# How do I get the conductivity and the ion range from the temperature drop across a resist mask?

I am working on an exercise about mask heating in a high-energy implant. A broad, steady beam of singly charged boron ions, with energy $E$ = 1.0 MeV and current density $J$ = 0.10 mA/cm², falls at normal incidence on a cooled wafer in vacuum. The mask is 4 µm of photoresist. Neither the thermal conductivity $k$ of the resist nor the range $R$ of the ions in it is given.

Instead, five films of this resist with different thicknesses $L$ are put under the same beam. For each film the reading $y$ is the steady temperature of the front surface minus that of the wafer face directly beneath the film. The values are made up for the exercise and rounded like instrument readings. The last column is my own.

| Film | $L$ (µm) | $y$ (K) | $qL/y$ (W/(m K)) |
|---|---|---|---|
| 1 | 3.00 | 10.2 | 0.294 |
| 2 | 4.00 | 14.7 | 0.272 |
| 3 | 5.00 | 19.9 | 0.251 |
| 4 | 6.00 | 25.3 | 0.237 |
| 5 | 7.00 | 29.8 | 0.235 |

The errors have zero mean and are independent of one another, with these standard deviations:

- Separately for each film: $\sigma_y$ = 0.2 K in the reading, rounding included, and $\sigma_L$ = 0.04 µm in the thickness.
- Common to all films: 3 % in the current density, 2 % in the gain of the thermometer, 0.1 K in its zero, and 0.02 µm in the zero of the thickness gauge.

The ion energy is to be taken as free of error.

The beam carries an energy flux $q = JE/e$ = 100 W/cm², where $e$ is the elementary charge. I applied Fourier's law in the form $k = qL/y$, but the result falls steadily from the thinnest film to the thickest, although the material is the same.

What is the right formula? How do I extract $k$ and $R$ from it, with error bars? And does the uncertain current calibration spoil the range and the temperature drop across the 4 µm mask?

---

## Answer

Your formula makes all the heat cross the whole film. The ions release their energy below the surface, so the heat has a shorter way to go. For a uniform deposit down to the range, the mean path is $L - R/2$. A plot of $y$ against $L$ is then a straight line that misses the origin: its slope gives $k$, and its intercept on the thickness axis gives $R$.

### 1. Premises

Let $x$ be the depth, with the front surface at $x = 0$ and the resist–wafer interface at $x = L$. The heat flux $j$ counts as positive towards the wafer. The model is the following.

1. The temperature $T$ is steady and depends on $x$ alone.
2. The conductivity $k$ is one constant for all films. Neither $k$ nor $L$ changes during the readings.
3. The whole flux $q$ turns into heat, uniformly between the surface and the depth $R$, and $R < L$ for every film.
4. No heat leaves through the front surface.
5. The temperature is continuous at the interface, so that $y = T(0) - T(L)$.

All values inferred below belong to this model film. Section 7 works out what changes when the uniform deposit or premises 4 and 5 are given up.

### 2. The temperature drop

The heat released per unit volume and time is $q/R$ for $0 < x < R$ and zero deeper down. In the steady state this source equals $dj/dx$. Premise 4 sets $j(0) = 0$, so

$$
j(x)=\begin{cases} q\,x/R, & 0\le x\le R,\\ q, & R\le x\le L.\end{cases}
$$

Fourier's law, $j = -k\,dT/dx$, integrated from $x$ to the interface gives

$$
T(x)-T(L)=\frac1k\int_x^L j(x')\,dx'=\frac qk\times\begin{cases} L-\dfrac R2-\dfrac{x^2}{2R}, & 0\le x\le R,\\ L-x, & R\le x\le L.\end{cases}
$$

The parabola and the straight line meet at $x = R$ with equal value and equal slope. Since $j \ge 0$, the temperature falls with depth and the front surface is the hottest plane. It lies above the interface by

$$
\boxed{\;\Delta T=T(0)-T(L)=\frac qk\left(L-\frac R2\right).\;}\tag{1}
$$

This is the sum of two drops. Across the heated layer the flux averages $q/2$, and the drop is $qR/(2k)$. Across the layer beneath it the flux is $q$, and the drop is $q(L-R)/k$. The temperature of the wafer does not appear in (1), so the cooling of the wafer need not be known.

Equation (1) also explains your last column. It predicts

$$
\frac{qL}{\Delta T}=\frac{k}{1-R/(2L)},
$$

which exceeds $k$ and falls towards it as the film gets thicker.

### 3. Inverting the data

One film gives one equation for two unknowns, so at least two thicknesses are needed. Write (1) as

$$
y=b\,(L-a),\qquad b=\frac qk,\qquad a=\frac R2 .
$$

For the $N = 5$ films, define the mean thickness $\bar L$, the deviations $u_i = L_i - \bar L$, which sum to zero, and $S = \sum_i u_i^2$. In terms of its height $h$ at $\bar L$, the line is $y = h + b\,(L - \bar L)$. Section 4 shows that all points have the same variance, so they get equal weights, and we minimise $\sum_i (y_i - h - b u_i)^2$. Because $\sum_i u_i = 0$, the conditions on $h$ and $b$ decouple:

$$
h=\frac1N\sum_i y_i,\qquad b=\frac1S\sum_i u_i\,y_i .\tag{2}
$$

The line reaches zero at $a = \bar L - h/b$. The parameters of the model are therefore

$$
k=\frac qb,\qquad R=2\left(\bar L-\frac hb\right).\tag{3}
$$

Your table gives $\bar L$ = 5.00 µm, $S$ = 10.0 µm², $h$ = 19.98 K and $b$ = 4.98 K/µm. The intercept is $a$ = 0.988 µm, and (3) yields

$k$ = 0.201 W/(m K) and $R$ = 1.98 µm.

The fitted values and the residuals $e_i$, reading minus fit, are:

| Film | Reading (K) | Fit (K) | $e_i$ (K) |
|---|---|---|---|
| 1 | 10.2 | 10.02 | 0.18 |
| 2 | 14.7 | 15.00 | -0.30 |
| 3 | 19.9 | 19.98 | -0.08 |
| 4 | 25.3 | 24.96 | 0.34 |
| 5 | 29.8 | 29.94 | -0.14 |

For the mask, of thickness $L_0$ = 4 µm, the fitted drop is $\Delta T_0$ = 15.0 K. Of this, 4.9 K falls across the heated layer and 10.1 K across the resist beneath it. Putting all the heat in at the surface, with the same $k$, would give $qL_0/k$ = 19.9 K, which is too high by 33 %.

The film thickness $L$ is varied in the plot, which shows the five readings and the fitted line at fixed $q$ = 100 W/cm² and $k$ = 0.201 W/(m K). The line describes the drop only for $L > R$, but extended to smaller thicknesses it reaches zero at $a = R/2$ = 0.988 µm. Putting all the heat in at the surface gives the parallel line through the origin, which lies higher by $qR/(2k)$ = 4.9 K and misses every reading.

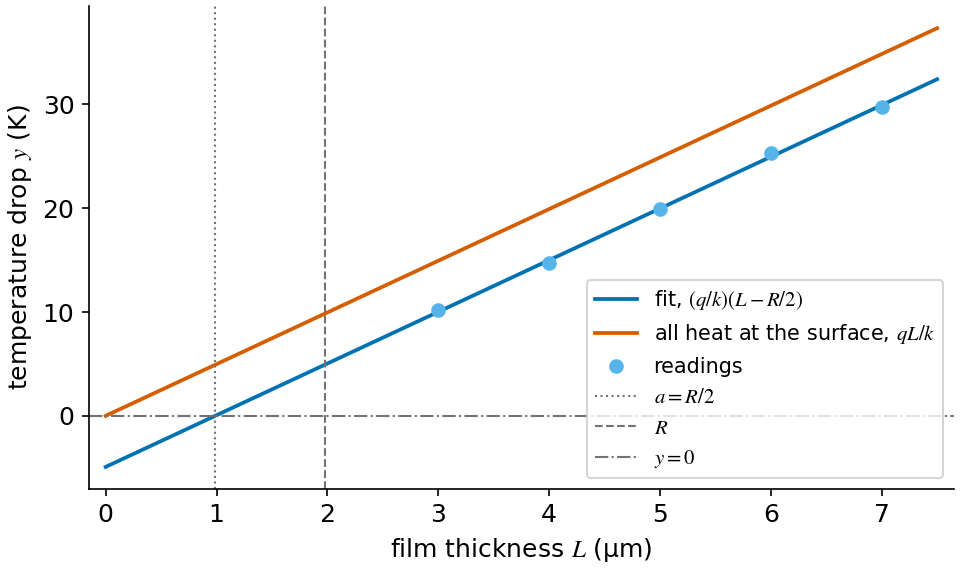

### 4. How the random errors carry through

I work to first order in the errors and evaluate the coefficients at the fitted values. The symbol $\delta$ means recorded or inferred value minus true value.

**One error per point.** The true values lie on the line. Substituting the recorded ones gives

$$
y_i=b\,(L_i-a)+\eta_i,\qquad \eta_i=\delta y_i-b\,\delta L_i .
$$

A thickness recorded too large thus acts like a temperature read too low. The $\eta_i$ are independent and share the variance

$$
\sigma^2=\sigma_y^2+b^2\sigma_L^2 ,
$$

which justifies the equal weights. Here $\sigma$ = 0.282 K.

This allows a test of the straight line. For a linear least-squares fit with two parameters, $\chi^2 = \sum_i e_i^2/\sigma^2$ has the mean $N - 2 = 3$, and for Gaussian errors it has the standard deviation $\sqrt{2(N-2)}$ = 2.45. The residuals give $\chi^2$ = 3.31, within one standard deviation of the mean. The data are consistent with (1) and the stated errors.

**Height and slope.** Equations (2) are linear in the readings, so

$$
\delta h=\frac1N\sum_i\eta_i,\qquad \delta b=\frac1S\sum_i u_i\,\eta_i .
$$

Squaring, multiplying and averaging, with $\langle\eta_i\eta_j\rangle = \sigma^2$ for $i = j$ and zero otherwise, gives

$$
\langle\delta h^2\rangle=\frac{\sigma^2}{N},\qquad \langle\delta b^2\rangle=\frac{\sigma^2}{S},\qquad \langle\delta h\,\delta b\rangle=\frac{\sigma^2}{NS}\sum_i u_i=0 .
$$

Height and slope are uncorrelated, so their contributions to any derived quantity add in quadrature.

**Conductivity and range.** Let $d = \bar L - a = h/b$ be the distance over which the line is extrapolated, from the centre of the data to the intercept. Here $d$ = 4.01 µm. Differentiating (3) at fixed $q$ gives

$$
\frac{\delta k}{k}=-\frac{\delta b}{b},\qquad \delta R=\frac2b\,\bigl(d\,\delta b-\delta h\bigr),
$$

and therefore

$$
\frac{\sigma_k}{k}=\frac{\sigma}{b\sqrt S},\qquad \sigma_R=\frac{2\sigma}{b}\sqrt{\frac1N+\frac{d^2}{S}} .\tag{4}
$$

The random error of $k$ is 1.8 %. That of $R$ is 0.153 µm, or 7.7 %. The term $d^2/S$, which is the slope error acting over the distance $d$, supplies 89 % of the variance of $R$.

**Their correlation.** Both errors contain $\delta b$, with opposite signs. A line that is too steep gives too small a conductivity and too large a range. The covariance and the correlation coefficient are

$$
\langle\delta k\,\delta R\rangle=-\frac{2kd\,\sigma^2}{b^2S},\qquad \rho=\frac{\langle\delta k\,\delta R\rangle}{\sigma_k\sigma_R}=-\frac{d}{\sqrt{d^2+S/N}} .\tag{5}
$$

For your thicknesses $\rho$ = -0.943.

**The drop across the mask.** With $d_0 = L_0 - a$, equation (1) reads $\Delta T_0 = b\,d_0$, and its variation is

$$
\delta(\Delta T_0)=-b\,d_0\,\frac{\delta k}{k}-\frac b2\,\delta R .
$$

Square this, average, and insert (4) and (5):

$$
\sigma_{\Delta T}^2=\sigma^2\left[\frac{d_0^2}{S}+\frac1N+\frac{d^2}{S}-\frac{2\,d\,d_0}{S}\right]=\sigma^2\left[\frac1N+\frac{(L_0-\bar L)^2}{S}\right].\tag{6}
$$

The last form also follows directly from $\Delta T_0 = h + b\,(L_0 - \bar L)$, since $h$ and $b$ are uncorrelated. It gives $\sigma_{\Delta T}$ = 0.155 K.

The negative term in (6) is the covariance. If you treated $k$ and $R$ as independent you would lose it and obtain 0.465 K, about three times too much. Too small a conductivity raises the predicted drop, and the excess range that goes with it lowers the drop again. So quote $\rho$ together with the two random errors.

### 5. How the common errors carry through

An error shared by all films does not average out. Each of the four leaves a straight line straight, so the $\chi^2$ test cannot reveal it. Their effects follow from (2) and (3).

**Current density.** If the recorded $J$ is too high by the fraction $\varepsilon$, so is $q$, and $\delta k/k = \varepsilon$. The flux does not enter $h$, $b$ or $\bar L$. The range is therefore unchanged, and so is the drop across the mask under the beam used for the readings. This answers your last question: the error in the current goes wholly into $k$.

**Thermometer gain.** If every reading is multiplied by $1+g$, then $h$ and $b$ are both multiplied by $1+g$. Their ratio stays the same, and so does $R$. To first order $\delta k/k = -g$ and $\delta(\Delta T_0) = g\,\Delta T_0$.

**Thermometer zero.** Adding $t$ to every reading raises $h$ by $t$ and leaves $b$ alone, because $\sum_i u_i = 0$. Then $\delta k = 0$, $\delta R = -2t/b$ and $\delta(\Delta T_0) = t$.

**Thickness zero.** Adding $\lambda$ to every thickness raises $\bar L$ by $\lambda$ and leaves the $u_i$ alone. Then $\delta k = 0$ and $\delta R = 2\lambda$. For a mask whose true thickness is $L_0$, the predicted drop changes by $-b\lambda$.

The two scale errors thus affect the conductivity and spare the range, while the two zero errors do the reverse. All sources are independent, so their standard deviations add in quadrature:

| Source | In $k$ (%) | In $R$ (µm) | In $\Delta T_0$ (K) |
|---|---|---|---|
| Random errors | 1.8 | 0.153 | 0.15 |
| Current density | 3.0 | 0 | 0 |
| Thermometer gain | 2.0 | 0 | 0.30 |
| Thermometer zero | 0 | 0.040 | 0.10 |
| Thickness zero | 0 | 0.040 | 0.10 |
| Total | 4.0 | 0.163 | 0.37 |

The results, each with one total standard deviation, are

- **conductivity:** $k$ = 0.201 ± 0.008 W/(m K);
- **range:** $R$ = 1.98 ± 0.16 µm;
- **drop across the mask:** $\Delta T_0$ = 15.0 ± 0.4 K.

The largest contribution comes from a different source in each case: the current calibration for $k$, the random errors for $R$, and the thermometer gain for $\Delta T_0$.

The fitted range falls short of the thinnest film's thickness by 1.02 µm, more than five times the total error of $R$. The solution is thus consistent with the condition $R < L$ under which (1) was derived.

### 6. Choosing the thicknesses for a better range

Since the random errors dominate the error of $R$, a better choice of thicknesses can reduce it. Suppose you make $n_A$ separate films at the smallest thickness, $L_A$, and $n_B$ at the largest, $L_B$, with $n_A + n_B = N$. The fitted line then passes through the two mean readings $y_A$ and $y_B$, and its intercept is

$$
a=\frac{L_A\,y_B-L_B\,y_A}{y_B-y_A}.
$$

With $d_A = L_A - a$ and $d_B = L_B - a$, differentiation gives

$$
\delta a=\frac{d_A\,\delta y_B-d_B\,\delta y_A}{b\,(d_B-d_A)} .
$$

The two means have the variances $\sigma^2/n_A$ and $\sigma^2/n_B$, thickness errors included. Since $R = 2a$,

$$
\sigma_R=\frac{2\sigma}{b\,(d_B-d_A)}\sqrt{\frac{d_B^2}{n_A}+\frac{d_A^2}{n_B}} .
$$

At fixed $N$ the expression under the root is convex in $n_A$. Its derivative vanishes when $d_B^2/n_A^2 = d_A^2/n_B^2$, so the minimum lies at

$$
\frac{n_A}{n_B}=\frac{d_B}{d_A}.
$$

More films belong at the thin end, which is nearer the intercept. For your thinnest and thickest films the ratio is 2.99. With five films, the whole-number splits on either side of it are three thin to two thick, giving $\sigma_R$ = 0.106 µm, and four thin to one thick, giving 0.103 µm. Both improve on the 0.153 µm of the evenly spaced set. In return you lose the test of linearity, because a line can be drawn through any two mean readings.

### 7. What depends on the premises

**Heat loss at the front.** A net flux $q_f$ leaving the front surface lowers $j$ by $q_f$ at every depth, and so lowers the drop by $q_f L/k$. Take the loss to be thermal radiation, and assume that neither the surface nor its surroundings are hotter than $T_m$ = 400 K. The Stefan–Boltzmann law then bounds it by $|q_f| \le \sigma_{\mathrm{SB}} T_m^4$ = 0.15 W/cm². Even for the thickest film the reading changes by at most 0.051 K, less than a fifth of $\sigma$.

**The shape of the deposit.** Replace the uniform source by $q\,p(x)$, where $p \ge 0$ has unit integral and vanishes beyond a depth $R < L$. The flux is $j = qP(x)$ with $P(x) = \int_0^x p\,dx'$. Integrating by parts, with $P(0) = 0$ and $P(L) = 1$,

$$
\Delta T=\frac qk\int_0^L P\,dx=\frac qk\,(L-x_c),\qquad x_c=\int_0^L x\,p(x)\,dx .\tag{7}
$$

The intercept is therefore the mean depth $x_c$ at which heat is released. All deposits with the same $x_c$ give the same readings, and the step from $a$ to $R = 2a$ rests on the uniform shape.

To see how much the shape matters, tilt the deposit:

$$
p(x)=\frac1R\left[1+s\left(\frac{2x}{R}-1\right)\right],\qquad 0<x<R,\quad |s|\le1 .
$$

Then $x_c = R\,(1/2 + s/6)$, and the same intercept implies $R = 2a/(1 + s/3)$. For an assumed tilt $s$ = +0.5, with more heat near the end of the path, the range is 1.69 µm. For $s$ = −0.5 it is 2.37 µm. Both lie within the thinnest film, and both differ from the uniform result by more than its total error. The slope and the fitted line are untouched, so $k$ and $\Delta T_0$ keep their values.

**A thermal resistance at the interface.** Let the interface have a resistance $r$, defined as the temperature jump divided by the flux crossing it. The full flux $q$ crosses it, so the reading becomes

$$
y=\Delta T+qr=\frac qk\,\bigl(L-x_c+kr\bigr).\tag{8}
$$

The slope is again $q/k$, but the intercept is now $a = x_c - kr$. For a uniform deposit this means $R = 2a + 2kr$, and since $r \ge 0$, the value $2a$ is a lower bound on the range, within its measurement error.

An assumed $r$ = 0.5 mm² K/W would raise the inferred range to 2.18 µm, again a shift larger than the total error. It would also assign 0.5 K of each reading to the interface instead of the resist. Changing the beam current cannot expose this, because both terms of (8) are proportional to $q$. Adding more films thicker than the range cannot either, because $x_c$ and $r$ enter every such reading in the same combination.

The series of thicknesses thus determines $k$ and the length $x_c - kr$, whatever the shape of the deposit and the resistance of the interface. That length is half the ion range when the deposit is uniform and the interface has no resistance.